Mixed thresholds in k-core percolation

Occupy each site of a Bethe lattice of coordination number z independently with probability p, and repeatedly remove every occupied site with fewer than k occupied neighbours. What remains is the k-core. We examine the assumption that all sites share one threshold k, taking 3 ≤ k ≤ z − 1.

Where the assumption enters

Let Q be the probability that the first site of a branch is occupied and survives when its parent is held occupied. Its z − 1 subbranches are independent, so l of them survive with probability b_l = C(z−1, l) Q^l (1 − Q)^(z−1−l), and

Q = pB(Q),  B = Σ_(l ≥ k−1) b_l.  (1)

The common threshold enters as the lower limit of the sum. Pruning starts with all occupied sites present and so selects the largest root.

Nonzero roots obey 1/p = g(Q), with g = B/Q. The derivative of the sum telescopes to QB′ = (k − 1)b_(k−1). Hence B has a single inflection between 0 and 1, and g a single quadratic maximum, at the point Q_c where

B = QB′ = (k − 1)b_(k−1).  (2)

At p_c = 1/g(Q_c) the branch probability therefore jumps from zero to Q_c, and just above it Q − Q_c ∝ (p − p_c)^(1/2). For z = 4 and k = 3, g = 3Q − 2Q², giving Q_c = 3/4 and p_c = 8/9.

The first correction

Now give each site, independently, threshold k − 1 with probability f and threshold k otherwise. A site with the lowered threshold also survives with k − 2 surviving subbranches, so

1/p = g(Q) + f b_(k−2)/Q.  (3)

For small f the maximum moves by an amount of order f, which changes g at second order because g′(Q_c) = 0. To first order, then, δp_c/p_c = −f b_(k−2)/B, evaluated at Q_c. Using (2) and b_(k−2)/b_(k−1) = (k − 1)(1 − Q)/[(z − k + 1)Q], we find

δp_c/p_c = −f (1 − Q_c)/[(z − k + 1)Q_c].  (4)

For z = 4 and k = 3 this is −f/6.

Size for the Erdős–Rényi 3-core

Let z → ∞ at fixed c = pz and x = zQ. The occupied sites form trees with Poisson degrees of mean c, the local limit of a large Erdős–Rényi graph, and we compute the core in this limit. The number of surviving branches at a site is Poisson with mean x. For k = 3, equation (3) becomes

x/c = 1 − [1 + (1 − f)x]e^(−x).

Minimising c over x gives the transition:

e^x = 1 + x + (1 − f)x²,  c_c = e^x/[f + (1 − f)x].  (5)

A vertex belongs to the core if it has at least three surviving branches, or two and a lowered threshold. The core fraction is thus M = 1 − [1 + x + (1 − f)x²/2]e^(−x), and by (5) its jump is

M_c = (1 − f)x²e^(−x)/2.  (6)

At f = 0 these equations give x₀ = 1.793, c₀ = 3.35 and M₀ = 0.268. Linearising (5) yields δx = −f x₀/(x₀ − 1). The limit of (4) and the expansion of (6) then give

δc_c/c₀ = −f/x₀ = −0.558 f,

δM_c/M₀ = −f/(x₀ − 1) = −1.26 f.

For an assumed fraction f = 0.1, the model's critical mean degree falls at first order by 5.6%, to 3.16, and its jump by 13%, to 0.234. Solving (5) and (6) without expansion gives 3.15 and 0.230.

Since (e^x − 1 − x)/x² rises monotonically from 1/2, equation (5) has a positive root for f < 1/2. The jump persists throughout that range and shrinks to zero as f → 1/2, where c_c → 2.

How far can the first correction be trusted? The plot shows c_c/c₀ and M_c/M₀ for the Erdős–Rényi 3-core against f, from the full equations (5) and (6) and to first order. The straight lines are still close at the assumed f = 0.1, but beyond it they increasingly underestimate both reductions: as f → 1/2 the jump vanishes, while first order would leave 37% of it.

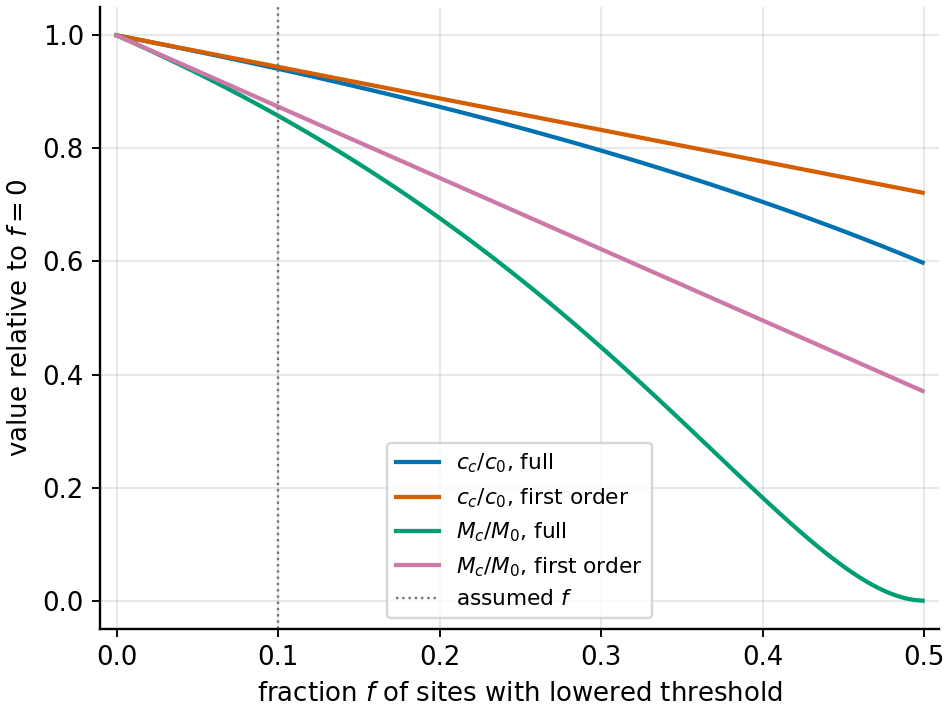

